# Linear growth of contact area in dished pads

Two copper pads face each other across a hybrid bond, both recessed below the dielectric surfaces that surround them. On heating, the copper rises and the recess closes. This tutorial derives the fraction of the pad area in contact as a function of the rise. For a parabolic dish the fraction grows linearly, from zero when the rims meet to one when the centres meet.

## 1. Premises and conventions

**Geometry.** Both pads are circular with radius $a$, and their centres lie on one common axis. The distance from this axis is $\rho$, with $0\le\rho\le a$. The two dielectric surfaces are flat and touch each other in a plane called the bond plane.

**Profile.** Depth is counted positive from the bond plane into the wafer that carries the pad. Before heating, each copper surface has the depth

$$
z(\rho)=d+s\left(1-\frac{\rho^2}{a^2}\right),\qquad d>0,\quad s>0 .
$$

At the rim, $\rho=a$, the depth is the edge recess $d$. At the centre, $\rho=0$, it is $d+s$. The extra dishing $s$ is therefore the additional depth of the centre relative to the rim.

**Rise.** Each copper surface moves towards the bond plane by the same distance $u\ge 0$ at every $\rho$. The dielectric surfaces stay in the bond plane.

**Contact.** Contact deformation is neglected: the rise $u$ is the one that a free surface would have, and contact forces change neither profile. A point $\rho$ counts as in contact when the freely risen surfaces would touch or overlap there.

The contact fraction $f$ is the contact area divided by the area $\pi a^2$ of one pad.

## 2. The gap between the pads

After the rise, each surface has the depth $z(\rho)-u$ on its own side of the bond plane. The gap is the sum of the two depths:

$$
g(\rho)=2\,[z(\rho)-u]
=2\left[d+s\left(1-\frac{\rho^2}{a^2}\right)-u\right].
$$

A positive $g$ is an open gap, and a negative $g$ is an overlap of the free profiles. The factor 2 multiplies the whole bracket, so it doesn't affect the position at which $g=0$. Two identical pads therefore touch exactly where each one alone reaches the bond plane.

The derivative of the gap with respect to radius is

$$
\frac{dg}{d\rho}=-\frac{4s\rho}{a^2},
$$

which is negative for $0<\rho\le a$. The gap is thus smallest at the rim and largest at the centre. Their values are

$$
g(a)=2(d-u),\qquad g(0)=2(d+s-u).
$$

Three ranges follow:

- For $u<d$ the smallest gap is positive, so no point is in contact.
- At $u=d$ the gap vanishes at the rim alone. First contact is a circle, whose area is zero.
- For $u\ge d+s$ the largest gap is zero or negative, so the whole pad is in contact.

The range $d<u<d+s$ remains, in which the rim is in contact and the centre is open.

## 3. The contact ring and its area

In this middle range, the edge of the contact region lies at the radius $\rho_c$ where $g(\rho_c)=0$. Setting the bracket to zero gives

$$
s\left(1-\frac{\rho_c^2}{a^2}\right)=u-d .
$$

Division by $s$ and rearrangement give

$$
\frac{\rho_c^2}{a^2}=1-\frac{u-d}{s},
\qquad
\rho_c=a\sqrt{1-\frac{u-d}{s}} .
$$

Since $0<u-d<s$, the quantity under the root lies between 0 and 1, and $\rho_c$ lies between the centre and the rim. Because $g$ falls with radius, all points with $\rho\ge\rho_c$ are in contact and all points with $\rho<\rho_c$ are open. The contact region is a ring that encloses a circular void.

The area of the ring is

$$
A_c=\int_{\rho_c}^{a}2\pi\rho\,d\rho=\pi\left(a^2-\rho_c^2\right).
$$

Dividing by $\pi a^2$ and inserting $\rho_c$ gives the result:

$$
\boxed{\,f=1-\frac{\rho_c^2}{a^2}=\frac{u-d}{s},\qquad d<u<d+s\,}
$$

The formula also gives the correct end values, $f=0$ at $u=d$ and $f=1$ at $u=d+s$. Together with the other two ranges, it can be written for every rise as

$$
f(u)=\min\left\{1,\ \max\left[0,\ \frac{u-d}{s}\right]\right\}.
$$

The pad radius has cancelled. Pads of different radius with the same $d$, $s$ and $u$ have the same contact fraction, while their contact areas scale as $a^2$.

## 4. Why the growth is linear

The inner edge of the ring doesn't move at constant speed. With $\rho_c=a\sqrt{1-f}$ and $df/du=1/s$, its derivative is

$$
\frac{d\rho_c}{du}=-\frac{a}{2s\sqrt{1-f}} .
$$

The edge moves inwards faster as $f$ grows. Its circumference $2\pi\rho_c=2\pi a\sqrt{1-f}$ shrinks by the reciprocal factor. The area gained per unit rise is the product of the two:

$$
\frac{dA_c}{du}=2\pi\rho_c\left|\frac{d\rho_c}{du}\right|
=\frac{\pi a^2}{s}.
$$

The square roots cancel, and the rate is constant.

The same fact can be expressed through the distribution of depths. For identical pads, contact requires $z(\rho)\le u$. Hence $f(u)$ is the fraction of pad area whose initial depth is at most $u$. Let $q=\rho^2/a^2$, which is the fraction of pad area inside the radius $\rho$. The parabolic profile becomes

$$
z=d+s(1-q),
$$

so depth is linear in enclosed area. Equal intervals of depth then contain equal pad areas, and each equal step of rise brings an equal area into contact.

### A test with other dish shapes

To find which part of the result depends on the parabola, replace the profile by

$$
z_n(\rho)=d+s\left[1-\left(\frac{\rho}{a}\right)^n\right],\qquad n>0,
$$

and define the scaled rise $y=(u-d)/s$, with $0<y<1$. The gap closes at $(\rho_c/a)^n=1-y$. The contact fraction is therefore

$$
f_n=1-\left(\frac{\rho_c}{a}\right)^2=1-(1-y)^{2/n},
$$

with the slope

$$
\frac{df_n}{dy}=\frac{2}{n}\,(1-y)^{2/n-1}.
$$

Within this family, the slope is constant only if the exponent $2/n-1$ is zero, that is, for $n=2$. For $n>2$, a dish with a flatter centre, the slope starts below 1 and grows without bound as $y\to1$. For $n<2$ it starts above 1 and falls to zero as $y\to 1$. All members start at $u=d$ and finish at $u=d+s$, because these limits depend on the rim and centre depths alone.

Only the curve for the parabolic dish, $n=2$, is straight. The figure shows the contact fraction $f_n$ against the scaled rise $y$ for $n=1$, 2 and 4, with $n$ held fixed along each curve. Between the common end points, the curve for $n=1$ runs above the straight line and the one for $n=4$ below it.

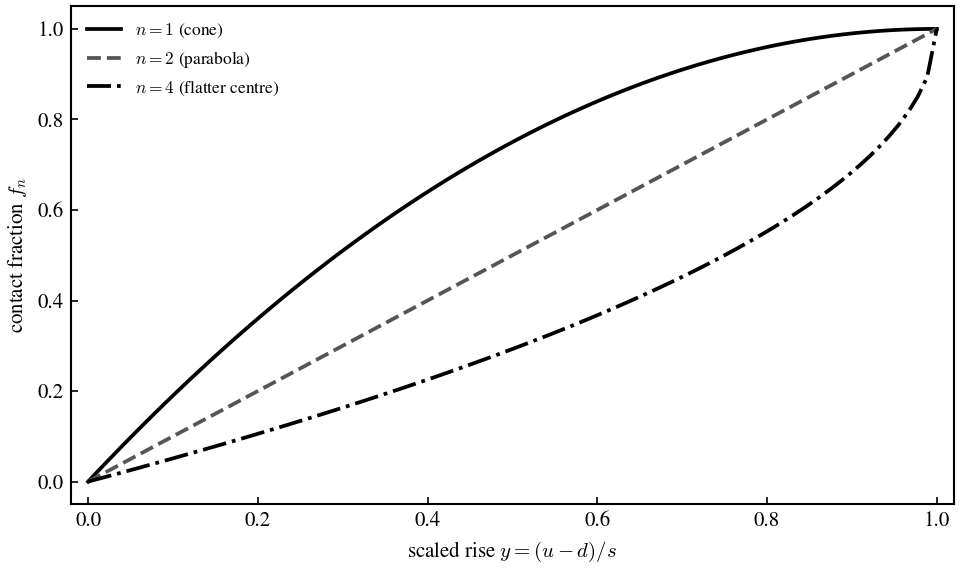

## 5. Void volume and neglected overlap

The geometry also gives the volume of the enclosed void. From $u-d=fs$, the gap takes the form

$$
g=2s(1-f-q).
$$

An area element of the pad is $\pi a^2\,dq$. The void occupies $0\le q\le1-f$, so its volume is

$$
V_{\mathrm{void}}
=\pi a^2\int_0^{1-f}2s(1-f-q)\,dq
=\pi a^2 s(1-f)^2 .
$$

The contact fraction grows linearly, but the void volume falls as the square of the open fraction.

In the ring, the free profiles overlap by $-g$. The total overlap volume is

$$
V_{\mathrm{over}}
=\pi a^2\int_{1-f}^{1}2s(q-1+f)\,dq
=\pi a^2 s f^2 .
$$

This is the volume that the neglect of contact deformation leaves unaccounted for. The difference of the two volumes is

$$
V_{\mathrm{void}}-V_{\mathrm{over}}
=\pi a^2 s(1-2f).
$$

The volumes are equal at $f=1/2$, which corresponds to $u=d+s/2$. This rise equals the mean initial depth, since the average of $d+s(1-q)$ over $0\le q\le1$ is $d+s/2$. For $f<1/2$ the void is larger than the overlap, and for $f>1/2$ it is smaller.

## 6. Recess errors and unequal pads

In the middle range, the partial derivatives of $f=(u-d)/s$ are

$$
\frac{\partial f}{\partial u}=\frac1s,\qquad
\frac{\partial f}{\partial d}=-\frac1s,\qquad
\frac{\partial f}{\partial s}=-\frac{u-d}{s^2}=-\frac fs .
$$

An increase of the edge recess can be cancelled by an equal increase of the rise. Since $f<1$, a small change of $d$ affects the contact fraction more than the same small change of $s$. A larger recess on both pads delays the whole contact process, while larger dishing also reduces its slope.

The derivation extends to two aligned pads of equal radius but different parameters. Let pad $i$ have edge recess $d_i$, extra dishing $s_i>0$ and uniform rise $u_i$, with $i=1,2$. The gap is then

$$
g=(d_1+d_2)+(s_1+s_2)(1-q)-(u_1+u_2).
$$

Setting $g=0$ and using $f=1-q_c$, where $q_c$ is the root, gives

$$
f=\frac{(u_1+u_2)-(d_1+d_2)}{s_1+s_2}
$$

as long as the right-hand side lies between 0 and 1. Only the sums enter, so a deeper recess on one pad can be offset by a shallower one on the other. For identical pads, numerator and denominator each contain a factor 2, which cancels and returns the boxed result.

## 7. From temperature to rise

The contact law takes $u$ as given. A thermoelastic model now supplies it, under these further premises:

1. Each pad is represented by a copper cylinder of height $H$ in a rigid cavity. The floor is fixed, and the floor and side walls are frictionless. The cavity doesn't expand.
2. The copper is a cubic crystal with a cube axis along the pad normal. It is linearly elastic and free of stress at the starting temperature.
3. The linear expansion coefficient $\alpha$ and the elastic constants $C_{11}$ and $C_{12}$ stay constant over the temperature rise $\Delta T$.
4. The rise of a flat-topped cylinder of height $H$ is assigned to every point of the dished surface. This implements the uniform rise of Section 1.

Let $x$ and $y$ here denote the in-plane cube axes, and $z$ the normal axis. Tensile strain and stress are positive. The walls impose $\varepsilon_{xx}=\varepsilon_{yy}=0$. The elastic strain is the total strain minus the thermal strain $\alpha\Delta T$, so Hooke's law for the normal stress reads

$$
\sigma_{zz}=C_{11}(\varepsilon_{zz}-\alpha\Delta T)
+C_{12}(-\alpha\Delta T-\alpha\Delta T).
$$

The top is free, hence $\sigma_{zz}=0$. Solving for the vertical strain gives

$$
\varepsilon_{zz}=\alpha\Delta T\left(1+\frac{2C_{12}}{C_{11}}\right).
$$

The first term is the free thermal expansion. The second is the vertical strain caused by the lateral confinement. All shear strains vanish, so the shear stresses vanish too. The two in-plane stresses are equal, so the circular wall carries a normal pressure without shear, as the frictionless premise requires.

With the effective coefficient

$$
\kappa=\alpha\left(1+\frac{2C_{12}}{C_{11}}\right),
$$

the rise is

$$
u=H\varepsilon_{zz}=\kappa H\Delta T .
$$

The in-plane stress follows from the same law:

$$
\sigma_{xx}=-(C_{11}+C_{12})\,\alpha\Delta T
+C_{12}(\varepsilon_{zz}-\alpha\Delta T).
$$

Inserting $\varepsilon_{zz}-\alpha\Delta T=2C_{12}\alpha\Delta T/C_{11}$ and factorising gives

$$
\sigma_{xx}=-\alpha\Delta T\,
\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}} .
$$

The elastic premise thus requires the copper to carry this stress without plastic flow.

Insertion of $u$ into the contact law yields

$$
f=\frac{\kappa H\Delta T-d}{s},\qquad
\frac{d}{\kappa H}<\Delta T<\frac{d+s}{\kappa H}.
$$

The lower limit is the temperature rise at first contact, and the upper limit is that at full contact. Between them, the fraction grows by $\kappa H/s$ per kelvin. Conversely, a target fraction $f$ needs

$$
\Delta T=\frac{d+fs}{\kappa H}.
$$

At fixed $d$, $s$ and $f$, the required temperature rise is inversely proportional to the copper height.

## 8. Numerical illustration

Take two identical copper pads with edge recess $d=$ 2 nm and extra dishing $s=$ 3 nm. Each has an assumed copper height $H=$ 1000 nm. Heating starts at 293 K.

The compiled values are $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa (room temperature, D. N. Blaschke), and $\alpha=$ 16.5 ppm/K (293 K, Kaye and Laby Online). The confinement factor is

$$
1+\frac{2C_{12}}{C_{11}}=2.44,
$$

and the effective coefficient is $\kappa=$ 40.3 ppm/K.

For a temperature rise of 80 K, each surface rises by

$$
u=\kappa H\Delta T=3.22\ \mathrm{nm}.
$$

This lies between $d$ and $d+s$, so the linear law applies:

$$
f=\frac{u-d}{s}=0.407.
$$

The contact ring extends from $\rho_c=0.770\,a$ to the rim. The gap at the centre is $2(d+s-u)=$ 3.56 nm. Per unit pad area, the void volume is $s(1-f)^2=$ 1.05 nm and the neglected overlap volume is $sf^2=$ 0.497 nm. The void is the larger of the two, as it must be for $f<1/2$.

Two further temperature rises show the linear growth:

| $\Delta T$ (K) | $u$ (nm) | $f$ | $\rho_c/a$ |
|---:|---:|---:|---:|
| 60 | 2.42 | 0.139 | 0.928 |
| 80 | 3.22 | 0.407 | 0.770 |
| 100 | 4.03 | 0.675 | 0.570 |

Each step of 20 K adds 0.268 to the contact fraction, while the steps in $\rho_c/a$ are unequal. At the highest temperature in the table, the model gives an in-plane compressive stress of 190 MPa, which the elastic premise requires the copper to carry.

First contact occurs at a temperature rise of 49.7 K, and full contact at 124 K. These temperatures belong to the model with the assumed height $H$; the relation $f=(u-d)/s$ itself doesn't depend on that height once $u$ is given.